# The shape of the core in the anisotropic London vortex

## Premises and rescaling

Use SI units, with $\Phi_0=h/2e$. The axes $x,y,z$ lie along the principal axes $a,b,c$ of an untwinned crystal. Straight vortices run along $c$ at mean induction $B$. With penetration depths $\lambda_a,\lambda_b$ for currents along $a,b$, the local field obeys

$$B_z-\lambda_b^2\,\partial_x^2B_z-\lambda_a^2\,\partial_y^2B_z=\Phi_0\sum_i\rho(\mathbf r-\mathbf r_i),\qquad \rho=\frac{e^{-x^2/\xi_a^2-y^2/\xi_b^2}}{\pi\xi_a\xi_b}.$$

The Gaussian $\rho$ is our model of the core. It defines $\xi_a$ and $\xi_b$, taken independent of $B$ and much smaller than both penetration depths. The energy density is that of field and currents, $[B_z^2+\lambda_b^2(\partial_xB_z)^2+\lambda_a^2(\partial_yB_z)^2]/2\mu_0$. Define

$$\lambda=\sqrt{\lambda_a\lambda_b},\quad \xi=\sqrt{\xi_a\xi_b},\quad \gamma=\frac{\lambda_a}{\lambda_b},\quad \gamma_\xi=\frac{\xi_b}{\xi_a},\quad w=\ln\frac{\gamma}{\gamma_\xi}.$$

The area-preserving map $X=\sqrt\gamma\,x$, $Y=y/\sqrt\gamma$ turns the London operator into $1-\lambda^2\nabla^2$ and gives the core the semi-axes $\xi e^{\pm w/2}$. Fourier transformation yields the line energy $\varepsilon$ of one vortex and the energy density $F$ of a lattice with reciprocal vectors $\mathbf G$:

$$\varepsilon=\frac{\Phi_0^2}{2\mu_0}\int\frac{d^2k}{(2\pi)^2}V(\mathbf k),\qquad F=\frac{B^2}{2\mu_0}\sum_{\mathbf G}V(\mathbf G),\tag{1}$$

$$V(\mathbf k)=\frac{\exp\left[-\tfrac12\xi^2\left(e^{w}k_X^2+e^{-w}k_Y^2\right)\right]}{1+\lambda^2k^2}.$$

## Where the assumption enters

The assumption is that one mass tensor fixes both lengths: $\lambda_i\propto m_i^{1/2}$ and $\xi_i\propto m_i^{-1/2}$. Then $w=0$, and the same map makes both the screening and the core isotropic.

- The current loops of one vortex are circles in $(X,Y)$, hence ellipses of $b$-to-$a$ axis ratio $\gamma$ in the crystal.
- $V$ is a positive superposition of isotropic Gaussians. By Montgomery's theorem on lattice theta functions, the hexagonal lattice minimises $F$ at fixed $B$. In the crystal its hexagon lies on an ellipse of axis ratio $\Gamma=\gamma$.

Now drop the assumption: let $w\neq0$.

## Line energy and lower critical field

Let $\varphi$ be the angle of the wave vector from the $X$ axis, and $p=\cos2\varphi$. For $\sigma=\xi^2(\cosh w+p\sinh w)/2\lambda^2\ll1$,

$$\int_0^\infty\frac{e^{-\sigma\lambda^2k^2}\,k\,dk}{1+\lambda^2k^2}\simeq\frac{-\ln\sigma-C_E}{2\lambda^2},$$

where $C_E$ is Euler's constant. The angular mean of $\ln(\cosh w+p\sinh w)$ is $2\ln\cosh(w/2)$. Hence

$$\varepsilon=\Phi_0H_{c1}=\frac{\Phi_0^2}{4\pi\mu_0\lambda_a\lambda_b}\left[L-\ln\cosh\frac w2\right],\qquad L=\ln\frac\lambda\xi+\frac{\ln2-C_E}{2}.\tag{2}$$

Permuting the axes gives $H_{c1}^{\parallel a}/H_{c1}^{\parallel b}=\gamma$ times the ratio of the corresponding brackets. The core mismatch leaves the prefactor unchanged and enters the bracket at second order, as $-w^2/8$.

## Lattice distortion

Assume $\lambda G\gg1$ for all $\mathbf G\ne0$, and drop the 1 in their denominators. Strain a hexagonal reciprocal lattice $\mathbf g$, of any orientation, at fixed area:

$$G_X=e^{u/2}g_X,\qquad G_Y=e^{-u/2}g_Y.$$

In real space this makes $\Gamma=\gamma e^u$. With $v=u+w$, $t=\xi^2g^2/2$, and $\varphi$ now the angle of $\mathbf g$,

$$F=\frac{B^2}{2\mu_0}\left(1+\frac f{\lambda^2}\right),\qquad f=\sum_{\mathbf g\ne0}\frac{e^{-t(\cosh v+p\sinh v)}}{g^2(\cosh u+p\sinh u)}.$$

To second order in $u$ and $v$, each term is

$$\frac{e^{-t}}{g^2}\left[1-p(u+tv)+\left(p^2-\tfrac12\right)u^2+tp^2uv+\tfrac12\left(t^2p^2-t\right)v^2\right].$$

Sixfold symmetry gives $\langle p\rangle=0$ and $\langle p^2\rangle=\tfrac12$ on each shell of equal $g$. A shear along the diagonals would couple to $w$ through $\langle\sin2\varphi\cos2\varphi\rangle=0$, so none is induced at this order. With $f_0$ the value at $u=w=0$,

$$f-f_0=\frac{\xi^2}{2}\sum_{\mathbf g\ne0}e^{-t}\left[\frac{uv}{2}+\frac{t-2}{4}\,v^2\right].$$

Poisson summation gives

$$\sum_{\mathbf g\ne0}e^{-t}=\frac1\beta-1,\qquad\sum_{\mathbf g\ne0}t\,e^{-t}=\frac1\beta,\qquad\beta=\frac{B}{B_0},\quad B_0=\frac{\Phi_0}{2\pi\xi_a\xi_b}.$$

We take $\beta\ll1$ and omit terms that carry a factor $e^{-2\pi/(\sqrt3\beta)}$ or smaller. Then

$$f-f_0=\frac{\xi^2}{8\beta}\left[u^2+2\beta uw-(1-2\beta)w^2\right].$$

For $\beta\to0$ the last term reproduces the $-w^2/8$ of (2). The cross term drives the strain, and the minimum lies at $u=-\beta w$. To first order in $w$, for every orientation of the hexagon,

$$\boxed{\ln\Gamma=\ln\gamma-\frac{B}{B_0}\ln\frac{\gamma}{\gamma_\xi}}\tag{3}$$

With rising field the lattice shape moves from the anisotropy of the screening toward that of the core. Extrapolating $\ln\Gamma$ linearly to $B=0$, from the range $\lambda G\gg1$, recovers $\ln\gamma$.

## Size for in-plane anisotropy, field along c

Take a model of a detwinned cuprate with assumed values $\lambda_a=$ 180 nm, $\lambda_b=$ 120 nm and a round core, $\xi_a=\xi_b=$ 2 nm. All results below belong to this model.

Here $\gamma=$ 1.50, $\gamma_\xi=1$, $w=$ 0.405 and $B_0=$ 82.3 T.

In (2), $L=$ 4.36 and $\ln\cosh(w/2)=$ 0.0204. The correction lowers $\mu_0H_{c1}$ from 33.18 mT to 33.02 mT, by 0.47 %.

For the lattice, the smallest $\lambda^2G^2$ of the unstrained hexagon at the lowest field below is 476, so the premise $\lambda G\gg1$ is met. Equation (3) gives:

| $B$ (T) | $\beta$ | $\Gamma$ | $1-\Gamma/\gamma$ (%) |
|---|---|---|---|
| 1 | 0.0122 | 1.493 | 0.49 |
| 5 | 0.0608 | 1.463 | 2.4 |
| 10 | 0.122 | 1.428 | 4.8 |

As a check at 10 T, minimise the sum in (1) numerically over $u$, keeping the 1 in the denominator and all orders in $w$. The reduction of $\Gamma$ is 4.8 % with a hexagon vertex along $b$, and 5.0 % with one along $a$. The first-order reduction lies within a tenth of both.

The axis ratio $\Gamma$ falls almost linearly with field, away from the constant value $\gamma=$ 1.50 that a single mass tensor would give, and the two numerical minima at 10 T lie close to the first-order curve. The curve is (3) for $\lambda_a=$ 180 nm, $\lambda_b=$ 120 nm and a round core with $\xi=$ 2 nm. Its end at $B=0$ is an extrapolation from the range $\lambda G\gg1$.

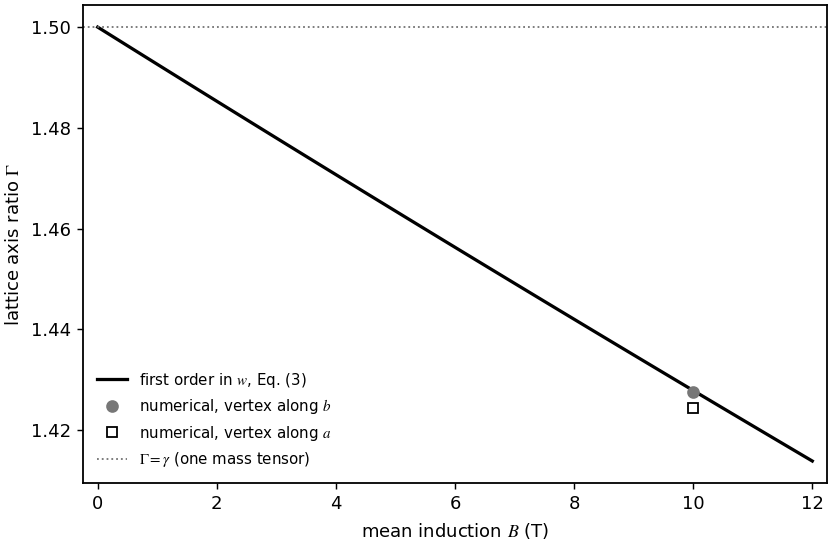

At this field, reading $\Gamma$ as $\lambda_a/\lambda_b$ underestimates $\gamma$ by 4.8 %, which is 10 times the relative correction to $H_{c1}$.